Parapositronium in a pore: margin comments on the contact density

Beside the result. SI units are used; m is the electron mass, e the elementary charge, α the fine-structure constant and ψ(r) the normalised wave function of the relative motion. The two-photon width of the level n ¹S₀, written as a decay rate, is

Γ = 4(σv)|ψ(0)|²(1 − η),  σv = πα²ħ²/(m²c),  η = (α/π)(5 − π²/4).  (1)

Here σv is Dirac's spin-averaged annihilation cross-section times the relative velocity, for slow particles, and η is the one-loop correction of Harris and Brown. Both are taken as known. The assumption examined below is that the pair is alone in vacuum.

Beside the factor 4. Two photons have charge parity +1, and an S-wave pair of total spin S has charge parity (−1)^S. The three triplet states therefore contribute nothing to the average over four spin states, and the singlet has four times the average.

Beside the bracket. The factors σv and 1 − η describe momenta of order mc, hence lengths of order ħ/mc. With the reduced mass m/2, the Bohr radius of the atom is a = 2ħ/(mcα) = 0.106 nm, longer by the factor 2/α. This separation of lengths lets the annihilation sample ψ at r = 0. Repeated Coulomb exchange between the slow particles belongs to ψ and is excluded from η, so that it is counted once.

Beside |ψ(0)|²: where the assumption enters. For an isolated pair the potential is −e²/(4πε₀r), and the contact density is |ψ(0)|² = 1/(πn³a³). Then (1) becomes

Γ = Γ₀(1 − η),  Γ₀ = α⁵mc²/(2ħn³).  (2)

For n = 1, Γ₀ = 8.033 ns⁻¹. The correction η = 0.588 % lowers this to 7.985 ns⁻¹, a lifetime of 125.2 ps. Surroundings that alter the potential but leave σv and η unchanged multiply (2) by κ, the ratio of the contact density to its vacuum value. We now find κ for n = 1.

Beside "alone in vacuum": the replacement. Model a pore in a porous silica insulator as an empty sphere of radius R in a uniform dielectric of relative permittivity ε > 1. The dielectric responds electrostatically and instantaneously to the two charges. It does not act on the spins or on the annihilation photons, and Γ counts annihilation of the positron with its own electron.

The positron and electron sit at r₊ = s + r/2 and r₋ = s − r/2, where s is the centre of mass measured from the centre of the pore. (In scalar formulas s and r denote lengths.) A hard wall, acting on s and not on r, keeps the centre of mass within the radius b = R − d. The centre of mass is in its ground state χ ∝ sin(πs/b)/s, so that t = s/b has the probability distribution 2 sin²(πt) dt on 0 ≤ t ≤ 1.

Beside the potential: what the wall adds. A unit charge at r₂ polarises the dielectric, which produces at r₁ the potential

G(r₁, r₂) = −[1/(4πε₀R)] Σ c_ℓ (r₁r₂/R²)^ℓ P_ℓ(cos γ).  (3)

The sum runs over ℓ ≥ 0, P_ℓ is a Legendre polynomial and γ is the angle between r₁ and r₂. Continuity of the potential at the wall makes each outer multipole 1 − c_ℓ times that of the bare charge. Continuity of the normal displacement then requires ℓ + 1 + ℓc_ℓ = ε(ℓ + 1)(1 − c_ℓ), so

c_ℓ = (ℓ + 1)(ε − 1)/[(ℓ + 1)ε + ℓ].

The polarisation energy of the pair is

U = (e²/2)[G(r₊, r₊) + G(r₋, r₋) − 2G(r₊, r₋)].

For r small compared with the distance R − s to the dielectric, its leading term is (e²/2)(r·∇₁)(r·∇₂)G, evaluated at r₁ = r₂ = s.

Beside U: which part counts. Without U the state is the product χ(s)ψ₀(r), with ψ₀ the Coulomb ground state. The contact density is the expectation value of δ³(r), and its first-order change is the cross term between this product and the states that U admixes. Since δ³(r) does not act on s, admixtures orthogonal to χ drop out. Those with nonzero relative orbital momentum vanish at r = 0 and drop out too. The remaining ones are generated by Ū, the average of U over |χ|² and over the directions of r.

The directional average turns the leading term into (e²r²/6)∇₁·∇₂G. Apply ∇₁·∇₂ to (r₁r₂)^ℓ P_ℓ(cos γ) at r₁ = r₂ = s. The radial derivatives give ℓ²s^(2ℓ−2), and each of the two transverse directions gives ½ℓ(ℓ + 1)s^(2ℓ−2). The total is ℓ(2ℓ + 1)s^(2ℓ−2), and therefore

Ū = −K e²r²/(4πε₀R³),

K = (1/6) Σ ℓ(2ℓ + 1) c_ℓ ∫₀¹ 2 sin²(πt) (bt/R)^(2ℓ−2) dt,  (4)

with the sum over ℓ ≥ 1. Every term is positive. The first, K₀ = (ε − 1)/(2ε + 1), is the value for an atom held at the centre; motion about the pore increases K.

Beside ψ: the first correction. Put x = r/a and measure energies in units of e²/(4πε₀a). The relative motion then has the Hamiltonian

H = −½∇² − 1/x − λx²,  λ = K(a/R)³,  (5)

with ψ₀ = exp(−x)/√π and unperturbed energy −1/2. The moments of ψ₀ are ⟨x^k⟩ = (k + 2)!/2^(k+1), so the first-order energy shift is −λ⟨x²⟩ = −3λ. Write ψ = ψ₀[1 + λF(x)]. The terms of order λ in the Schrödinger equation give

−½F″ − (1/x − 1)F′ = x² − 3.

For F = f₃x³ + f₂x² + f₀ the left side is 3f₃x² + (2f₂ − 6f₃)x − 3f₂, which fixes f₃ = 1/3 and f₂ = 1. Normalisation to first order requires ⟨F⟩ = 0. With ⟨x³⟩ = 15/2 this gives f₀ = −5/2 − 3, and so

F = x³/3 + x² − 11/2.  (6)

The contact ratio is κ = 1 + 2λF(0) = 1 − 11λ, and the width in the pore is

Γ = Γ₀(1 − η)(1 − 11λ),  λ = K(a/R)³.  (7)

Beside the sign. The polarisation energy falls as the dipole lengthens, so probability moves outward and the contact density is reduced. The change is not a uniform dilation. From (6), ⟨xF⟩ = 27/4, and the mean separation becomes (3a/2)(1 + 9λ). A uniform dilation by that factor would lower the contact density by the fraction 27λ, in place of 11λ.

Beside the numbers. Take the assumed model parameters ε = 2, d = 0.3 nm and R = 1.0 nm; the results that follow belong to this model. Summing (4) through ℓ = 40 gives K = 0.346, which is 1.73 times the value at the centre. Then λ = 4.10 × 10⁻⁴ and κ = 0.9955. The width falls from 7.985 to 7.949 ns⁻¹, and the two-photon lifetime grows by 0.57 ps. With two further assumed radii, at the same ε and d:

R = 0.7 nm: K = 0.279, 1 − κ = 1.06 %, lifetime 126.6 ps
R = 1.0 nm: K = 0.346, 1 − κ = 0.451 %, lifetime 125.8 ps
R = 1.5 nm: K = 0.443, 1 − κ = 0.171 %, lifetime 125.4 ps

The pore correction has the same sign as the one-loop correction. In these three pores it is 1.8, 0.77 and 0.29 times η: it exceeds the one-loop term in the smallest pore and falls below it in the other two.

The pore radius R sets the fractional reduction 1 − κ of the width, plotted for ε = 2 beside the one-loop correction η = 0.588 %. The curve is for an atom held at the centre, where K = K₀ and the reduction falls as 1/R³; the points are the three pores above, with d = 0.3 nm and the centre of mass in its ground state. Motion about the pore lifts the points above the curve by a factor that grows from 1.4 in the smallest pore to 2.2 in the largest.

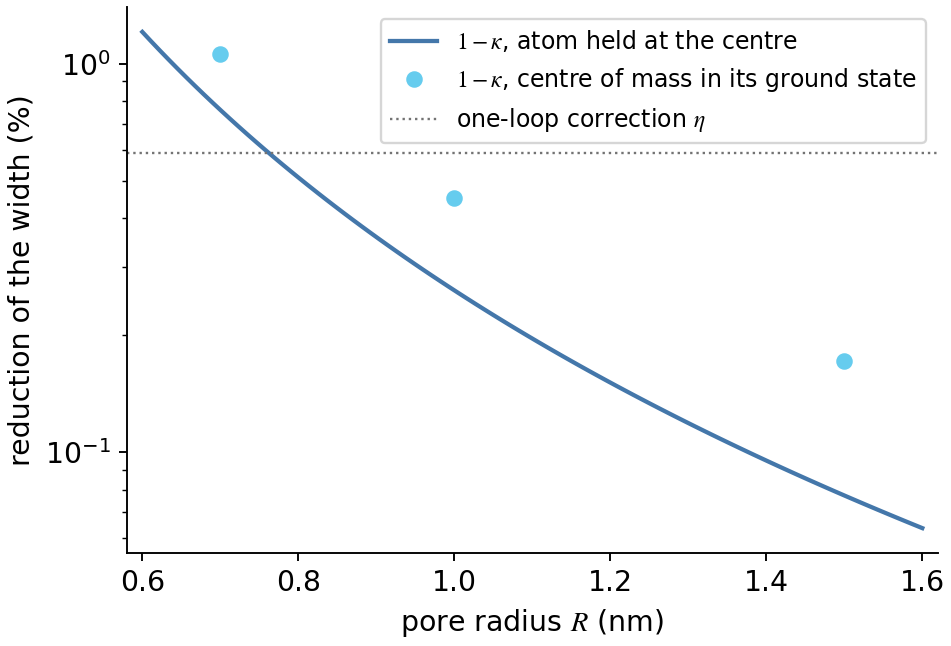

Beside (7): its premises. The formula holds for the 1 ¹S₀ level, with the vacuum annihilation factors taken to one loop and the wall taken to first order in U and to leading order in r/(R − s). It rests on a spherical pore, an instantaneous uniform dielectric, and a centre of mass in the ground state of a confinement that does not act on the relative coordinate.